For an ion slowed by elastic collisions in a random target, the largest effect on path-length straggling is the fall of the energy-loss fluctuations as the ion slows. Ignoring it doubles the small-loss variance at every mass ratio (Fig. 1a, grey against orange). The other two corrections depend on mass. To the left of the crossing in Fig. 1b, deflection matters more than the finite size of the losses; to the right, the order is reversed. Arsenic in silicon lies on the right, but neither correction is negligible there. Both raise the relative variance, so the readings on the dotted line combine: $\gamma/6$ falls short of the relative depth variance by $(0.13+0.08)/1.08$, about a fifth. At a mass ratio of 10, deflection contributes less than 2%, while finite losses still contribute over 5%.

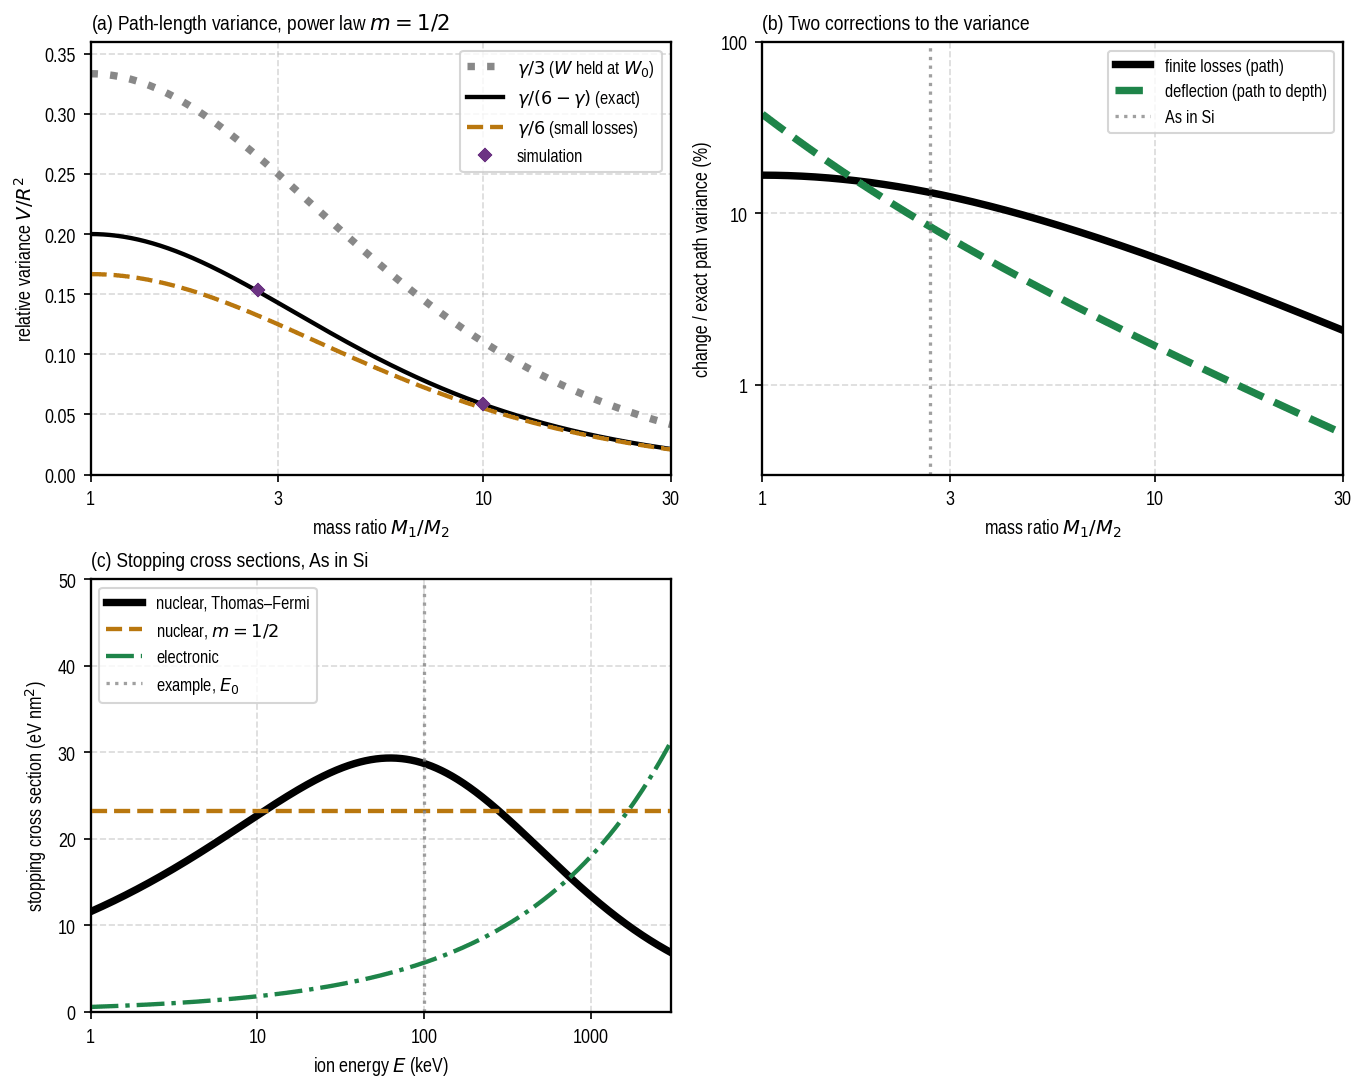

**Figure 1.** Scale of the effects on ion straggling. (a) Variance $V$ of the path length over its squared mean $R^2$, for a power-law cross section with exponent $m=1/2$; $\gamma=4M_1M_2/(M_1+M_2)^2$ is the largest fractional energy loss for ion mass $M_1$ and target mass $M_2$. $W$ is the second moment of the energy loss, $W_0$ its initial value. Diamonds: simulations with 40,000 ions each. (b) Corrections for the same law, relative to the exact path variance; depth is for normal incidence in an infinite medium. (c) Calculated stopping cross sections for As in Si; the electronic curve is a Lindhard–Scharff estimate.

Electronic stopping sets a limit in energy rather than mass (Fig. 1c). At 10 keV it is below a tenth of the Thomas–Fermi nuclear value; at 100 keV it is a fifth, and the two become equal where the green and black curves meet. Even that fifth matters: included as friction without fluctuations, it lowers the small-loss relative path variance at 100 keV from 0.116 to 0.096, or by 17%. This is comparable to the finite-loss correction, but opposite in sign.